# Finite-depth bias in etch rates read from a sphere

A solid germanium sphere of radius $r_0$ dissolves in a peroxide-based etch. After a time $t$, its remaining radius is measured along a fixed direction $\mathbf u$ from the original centre. Dividing the radial depth by the time gives an apparent rate. How does it compare with the true rate of a plane whose outward normal is $\mathbf u$?

## Conventions and result

The model has these premises.

- The surface recedes along its inward normal at a rate $R(\mathbf n)$, where $\mathbf n$ is the outward unit normal. This rate depends on neither position nor time.
- $R$ is positive and smooth on the unit sphere.
- $\rho(\mathbf u,t)$ is the distance from the original centre to the surface along the unit vector $\mathbf u$, with $\rho(\mathbf u,0)=r_0$.
- $\nabla$ is the gradient on the unit sphere. Angles are in radians, so $\nabla R$ has the unit of a rate. It is tangent to the sphere, so $\mathbf u\cdot\nabla R(\mathbf u)=0$.

The apparent rate is

$$S(\mathbf u,t)=\frac{r_0-\rho(\mathbf u,t)}{t}.$$

The result to be derived is

$$\boxed{S(\mathbf u,t)=R(\mathbf u)+\frac{t}{2r_0}\,|\nabla R(\mathbf u)|^2+O(t^2)}$$

Here $O(t^2)$ refers to $t\to0$ with $r_0$ and the function $R$ fixed. The corresponding dimensionless expansion parameter is $R_*t/r_0$, where $R_*$ is a fixed rate scale.

**Predict first.** Does the sign of the bias depend on whether $R$ rises or falls along a chosen path through $\mathbf u$? The square answers: no. Wherever $\nabla R\neq0$, the leading bias is positive.

## Route 1: follow the radius in a fixed direction

### Step 1: the equation of motion

Write the surface as the zero set of

$$F(\mathbf x,t)=|\mathbf x|-\rho(\mathbf x/|\mathbf x|,t).$$

Its spatial gradient on the surface is

$$\nabla_{\mathbf x}F=\mathbf u-\frac{\nabla\rho}{\rho},\qquad |\nabla_{\mathbf x}F|=\sqrt{1+\frac{|\nabla\rho|^2}{\rho^2}}.$$

The outward normal is therefore

$$\mathbf N=\frac{\mathbf u-\nabla\rho/\rho}{\sqrt{1+|\nabla\rho|^2/\rho^2}}.$$

A point that stays on the surface with velocity $\mathbf v$ obeys $\partial_tF+\mathbf v\cdot\nabla_{\mathbf x}F=0$. Since $\partial_tF=-\partial_t\rho$ and $\mathbf v\cdot\mathbf N=-R(\mathbf N)$,

$$\partial_t\rho=-R(\mathbf N)\sqrt{1+\frac{|\nabla\rho|^2}{\rho^2}}.$$

**Pause.** At $t=0$ the surface is a sphere. What is $\mathbf N$, and what does the equation become?

The radius has no angular gradient, so $\mathbf N=\mathbf u$ and $\partial_t\rho=-R(\mathbf u)$. Hence

$$\rho=r_0-tR(\mathbf u)+O(t^2),\qquad \nabla\rho=-t\nabla R(\mathbf u)+O(t^2).$$

### Step 2: the normal turns

**Predict.** Does the normal at the end of the ray turn towards faster or slower orientations?

Insert the gradient just found:

$$\mathbf N=\mathbf u+\frac{t}{r_0}\nabla R(\mathbf u)+O(t^2).$$

It turns up the gradient, towards faster orientations. The rate at the end of the ray is then

$$R(\mathbf N)=R(\mathbf u)+\frac{t}{r_0}|\nabla R(\mathbf u)|^2+O(t^2).$$

The square root in the equation of motion is $1+O(t^2)$, so it adds nothing at first order:

$$\partial_t\rho=-R(\mathbf u)-\frac{t}{r_0}|\nabla R(\mathbf u)|^2+O(t^2).$$

### Step 3: integrate

**Pause.** The instantaneous radial rate has excess $t|\nabla R|^2/r_0$. Why does the apparent rate carry half of it?

The apparent rate is a time average, and the average of a quantity growing linearly from zero is half its final value. Explicitly,

$$\rho=r_0-tR(\mathbf u)-\frac{t^2}{2r_0}|\nabla R(\mathbf u)|^2+O(t^3).$$

Subtracting from $r_0$ and dividing by $t$ gives the boxed result.

## Route 2: let tangent planes cut the ray

This route replaces the evolution equation for $\rho$ by a minimum over planes.

### Step 1: each tangent plane moves at its own rate

For a convex body $K_t$, define the support function

$$h(\mathbf n,t)=\max_{\mathbf x\in K_t}\mathbf x\cdot\mathbf n.$$

It is the distance from the origin to the tangent plane with outward normal $\mathbf n$. The initial sphere has $h=r_0$. Its evolving surface is taken to be smooth and strictly convex over a short initial time.

Let $\mathbf X(\mathbf n,t)$ be the surface point whose normal is $\mathbf n$. Then $h=\mathbf X\cdot\mathbf n$. At fixed $\mathbf n$,

$$\partial_t h=\partial_t\mathbf X\cdot\mathbf n=-R(\mathbf n),$$

because $\mathbf X$ stays on the surface and its normal velocity is the velocity of the surface. Therefore

$$h(\mathbf n,t)=r_0-tR(\mathbf n).$$

### Step 2: find the first cut

A closed convex body is the intersection of its supporting half-spaces $\mathbf x\cdot\mathbf n\le h(\mathbf n,t)$. For short times the origin remains inside.

**Predict.** Which of the planes crossing the ray along $\mathbf u$ determines $\rho$?

The one that cuts it closest to the origin:

$$\rho(\mathbf u,t)=\min_{\mathbf n\cdot\mathbf u>0}\frac{r_0-tR(\mathbf n)}{\mathbf n\cdot\mathbf u}.$$

Choosing $\mathbf n=\mathbf u$ gives an upper bound, $\rho\le r_0-tR(\mathbf u)$. Thus $S\ge R(\mathbf u)$ throughout the convex evolution with the origin inside. The sign of the bias is known before any expansion.

### Step 3: bound the tilt

Write $\mathbf n=\mathbf u\cos\theta+\mathbf e\sin\theta$, where $\mathbf e$ is a unit tangent vector at $\mathbf u$ and $0\le\theta<\pi/2$. Let $G$ be the maximum of $|\nabla R|$. A minimising plane cannot cut farther out than the plane with $\theta=0$, so

$$r_0-tR(\mathbf n)\le[r_0-tR(\mathbf u)]\cos\theta.$$

Rearrangement and $R(\mathbf n)-R(\mathbf u)\le G\theta$ give

$$[r_0-tR(\mathbf u)](1-\cos\theta)\le tG\theta.$$

Since $1-\cos\theta\ge2\theta^2/\pi^2$ in this range, the minimising tilt is $O(t)$.

### Step 4: minimise

**Pause.** To find $\rho$ through order $t^2$, which terms must be kept when $\theta=O(t)$?

Keep $r_0\theta^2$ and $t\theta$; terms such as $t\theta^2$ are $O(t^3)$. With $g_e=\mathbf e\cdot\nabla R(\mathbf u)$,

$$\frac{r_0-tR(\mathbf n)}{\cos\theta}=r_0-tR(\mathbf u)-t\theta g_e+\frac{r_0\theta^2}{2}+O(t^3).$$

Complete the square:

$$-t\theta g_e+\frac{r_0\theta^2}{2}=\frac{r_0}{2}\left(\theta-\frac{tg_e}{r_0}\right)^2-\frac{t^2g_e^2}{2r_0}.$$

The smallest value occurs for $\mathbf e$ along $\nabla R$ and $\theta=t|\nabla R|/r_0$. If $\nabla R=0$, then $\theta=0$ gives the minimum at this order. In either case,

$$\rho=r_0-tR(\mathbf u)-\frac{t^2}{2r_0}|\nabla R(\mathbf u)|^2+O(t^3).$$

Division of the depth by $t$ again gives the boxed result.

## What each route assumes

Both routes use a solid sphere, a smooth rate that depends on orientation alone, and depths measured from the original centre.

| | Route 1 | Route 2 |
|---|---|---|
| Shape | One surface point on each ray | Smooth, strictly convex body containing the origin |
| Regularity | $\rho$ smooth in direction and time near $t=0$ | Smooth motion of the point with a given normal |
| Use of $R$ | Expansion near $\mathbf u$ | Comparison of planes, then expansion near $\mathbf u$ |
| Source of the bias | The normal at the end of the ray turns | A tilted plane cuts the ray first |

Route 1 does not use convexity. Route 2 does not use the differential equation for $\rho$.

## Worked model: a cubic rate function

Take a sphere of radius 0.05 mm etched for 1800 s. Let the model rate be

$$R(\mathbf n)=A+Bq,\qquad q=n_x^4+n_y^4+n_z^4,$$

with assumed parameters $A$ = 0.6 nm/s and $B$ = 1.2 nm/s. The numbers below belong to this model.

The Cartesian gradient of $q$ has components $4n_i^3$. Removing its component along $\mathbf n$ leaves $4(n_i^3-qn_i)$, so

$$|\nabla R|^2=16B^2\left(\sum_i n_i^6-q^2\right).$$

For $\mathbf u=(\cos\varphi,\sin\varphi,0)$ this becomes

$$R=A+\frac B4(3+\cos4\varphi),\qquad |\nabla R|^2=B^2\sin^2 4\varphi.$$

**Predict.** Between $\varphi=0$ and $\varphi=\pi/4$, where is the first-order bias largest?

It is largest at $\varphi=\pi/8$, halfway between the $\langle100\rangle$ and $\langle110\rangle$ directions, and vanishes at both ends.

| Direction | True rate (nm/s) | First-order apparent rate (nm/s) |
|---|---:|---:|
| $\varphi=0$ | 1.800 | 1.800 |
| $\varphi=\pi/8$ | 1.500 | 1.526 |
| $\varphi=\pi/4$ | 1.200 | 1.200 |

### Check the convexity premise

Along a great circle through $\mathbf n$ with unit tangent $\mathbf e$, the second derivative of $q$ is $12\sum_i n_i^2e_i^2-4q$. Convexity is preserved if $r_0>t(R+R_{ee})$ for every such pair, where $R_{ee}$ is the corresponding second derivative of $R$. Orthonormality gives $e_i^2\le1-n_i^2$, and $q\ge1/3$, so

$$R+R_{ee}\le A+B(12-15q)\le A+7B.$$

Here $t(A+7B)/r_0$ = 0.324, which is below 1. The same inequality gives $tR<r_0$, since $R\le A+B$, so the origin stays inside.

### Compare with the full minimum

At $\varphi=\pi/8$ the ray lies in a mirror plane. The surface has one normal at each point, so symmetry keeps the normal at the end of this ray in that plane. The full minimum therefore needs one tilt $\delta$:

$$\rho=\min_{|\delta|<\pi/2}\frac{r_0-tR(\pi/8+\delta)}{\cos\delta}.$$

Numerical minimisation gives an apparent rate of 1.527 nm/s. Its excess over the true rate is 0.0271 nm/s, against 0.0259 nm/s from the first-order formula. The two excesses differ by less than a tenth of the first-order value.

The comparison with the full minimum is extended here to other etch times, with the excess $S-R$ at $\varphi=\pi/8$ plotted against $t$ for fixed $r_0$ = 0.05 mm, $A$ = 0.6 nm/s and $B$ = 1.2 nm/s. The first-order excess is a straight line in $t$; the full excess lies above it, and the gap widens as the etch proceeds.

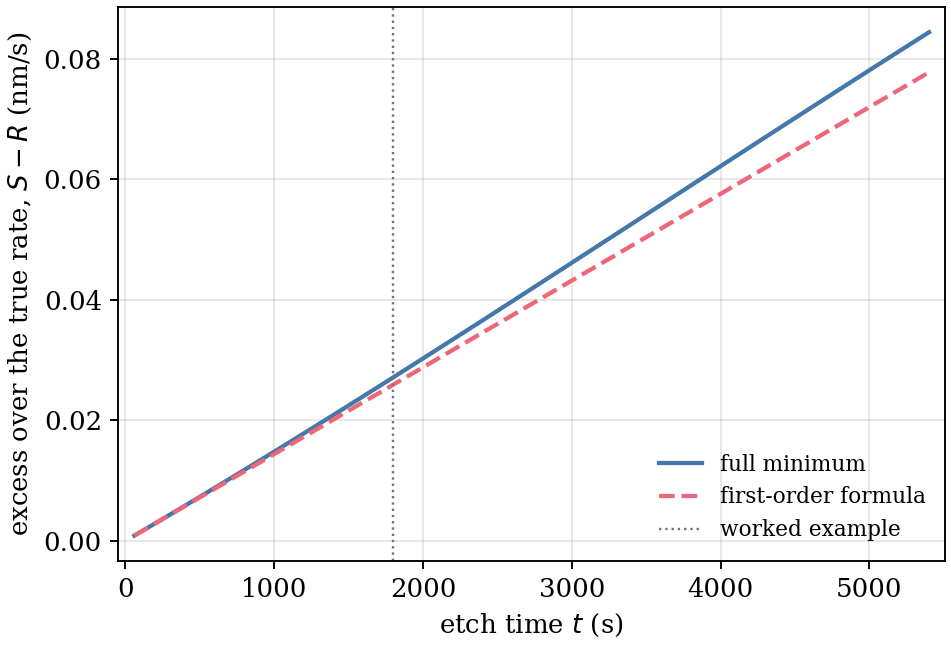

### Correct a measured map

**Last prediction.** Suppose you know $S$ over a range of directions but not $R$. Can you remove the leading bias?

Yes. Since $S=R+O(t)$ with smooth angular dependence, $\nabla S=\nabla R+O(t)$. Replacing the unknown gradient changes the correction at order $t^2$, so

$$R(\mathbf u)=S(\mathbf u,t)-\frac{t}{2r_0}|\nabla S(\mathbf u,t)|^2+O(t^2).$$

The correction lowers the reading on the steep flanks of the rate map and leaves its stationary points unchanged at first order.